\section*{Most probable energy loss in a thin silicon sensor}

\textbf{Problem.} Electrons of total energy $E=5$ GeV cross $x=150$ $\mu$m of silicon at normal incidence. The sensor is modelled with atomic number $Z=14$ and an assumed atomic density $N=50$ nm$^{-3}$. Find the most probable collision loss $\Delta_p$, and the change of $\Delta_p/x$ when the thickness is doubled.

\textbf{Answer.} In this model $\Delta_p=40.3$ keV, or $269$ eV/$\mu$m. Doubling $x$ raises $\Delta_p/x$ by $12.4$ eV/$\mu$m.

\textbf{Formula.} Let $m$ be the electron mass, $n=ZN$ the electron density, $I$ the mean excitation energy, $\delta$ the density correction and $\gamma=E/mc^2=(1-\beta^2)^{-1/2}$. In SI units, with natural logarithms,
\begin{equation}
\Delta_p=\xi\left[\ln\frac{2mc^2\beta^2\gamma^2}{I}+\ln\frac{\xi}{I}+j-\beta^2-\delta\right],\qquad
\xi=\frac{n x e^4}{8\pi\varepsilon_0^2mc^2\beta^2},
\end{equation}
where $j=0.200$.

\textbf{Proof.} Premises: collisions are independent, $\beta$ stays constant, and transfers $\varepsilon$ above a cut $\varepsilon_c$ follow Rutherford's law, with expected number $\xi\,d\varepsilon/\varepsilon^2$ continued to infinity. Transfers below the cut enter through their mean alone, given by the restricted Bethe formula:
\begin{equation}
\bar\Delta_c=\xi\left[\ln\frac{2mc^2\beta^2\gamma^2\varepsilon_c}{I^2}-\beta^2-\delta\right].
\end{equation}
Poisson statistics then give the Laplace transform of the loss distribution,
\begin{equation}
\langle e^{-s\Delta}\rangle=\exp\left[-s\bar\Delta_c-\xi\int_{\varepsilon_c}^{\infty}\frac{1-e^{-s\varepsilon}}{\varepsilon^2}\,d\varepsilon\right].
\end{equation}
For $s\varepsilon_c\to0$ the integral tends to $s[1-\gamma_E-\ln(s\varepsilon_c)]$, with $\gamma_E$ Euler's constant, and $\varepsilon_c$ cancels. Setting $p=s\xi$ and inverting gives the density $\phi(\lambda)/\xi$, where
\begin{equation}
\phi(\lambda)=\frac{1}{2\pi i}\int_{c_0-i\infty}^{c_0+i\infty}e^{p\ln p+\lambda p}\,dp
=\frac1\pi\int_0^\infty e^{-t\ln t-\lambda t}\sin(\pi t)\,dt,
\end{equation}
\begin{equation}
\lambda=\frac{\Delta}{\xi}-\ln\frac{2mc^2\beta^2\gamma^2\xi}{I^2}+\beta^2+\delta-1+\gamma_E .
\end{equation}
Here $c_0>0$, and the second form of $\phi$ follows by folding the contour around the negative real axis. This density is a stable law, hence unimodal. Its maximum satisfies
\begin{equation}
\int_0^\infty t\,e^{-t\ln t-\lambda_0t}\sin(\pi t)\,dt=0,
\end{equation}
with root $\lambda_0=-0.223$. Solving $\lambda=\lambda_0$ for $\Delta$ proves the formula, with $j=1-\gamma_E+\lambda_0$.

\textbf{High-energy form.} Take the density correction in Fermi's high-energy limit,
\begin{equation}
\delta=2\ln\frac{\hbar\omega_p\beta\gamma}{I}-1,\qquad
\omega_p=\sqrt{\frac{ne^2}{\varepsilon_0m}} .
\end{equation}
Substitution removes $I$, and $1-\beta^2=1/\gamma^2$ leaves
\begin{equation}
\Delta_p=\xi\left[\ln\frac{2mc^2\xi}{(\hbar\omega_p)^2}+j+\frac1{\gamma^2}\right].
\end{equation}

\textbf{Numbers.} The electron density is $n=700$ nm$^{-3}$, so $\hbar\omega_p=31.1$ eV and $\xi=2.68$ keV. With $mc^2=511$ keV,
\begin{equation}
\Delta_p=(2.677\ \mathrm{keV})\,[14.86+0.200+1/\gamma^2]
=40.3\ \mathrm{keV}.
\end{equation}

\textbf{Thickness.} Since $\xi\propto x$, the ratio $\xi/x$ is independent of $x$, and at fixed $\beta$
\begin{equation}
\frac{d(\Delta_p/x)}{d\ln x}=\frac{\xi}{x}=17.8\ \mathrm{eV}/\mu\mathrm{m}.
\end{equation}
The most probable loss per unit length therefore grows logarithmically with thickness. Doubling $x$ adds $(\xi/x)\ln2=12.4$ eV/$\mu$m.

The peak moves to a higher loss per unit length when the thickness is doubled, while the asymmetric shape of the distribution stays the same. The curves give the probability density of $\Delta/x$, equal to $(x/\xi)\,\phi(\lambda)$, for $x=150$ and $300$ $\mu$m in the same silicon model, at fixed $E=5$ GeV and with $\delta$ in its high-energy limit. Vertical lines mark the two values of $\Delta_p/x$.

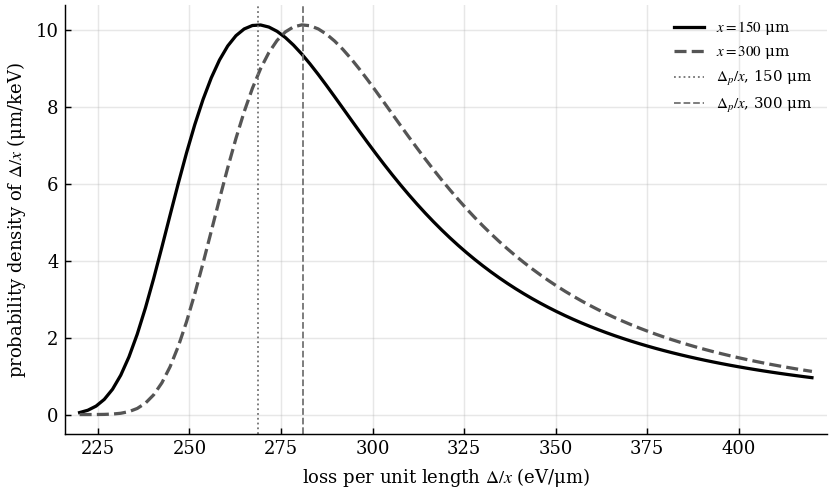

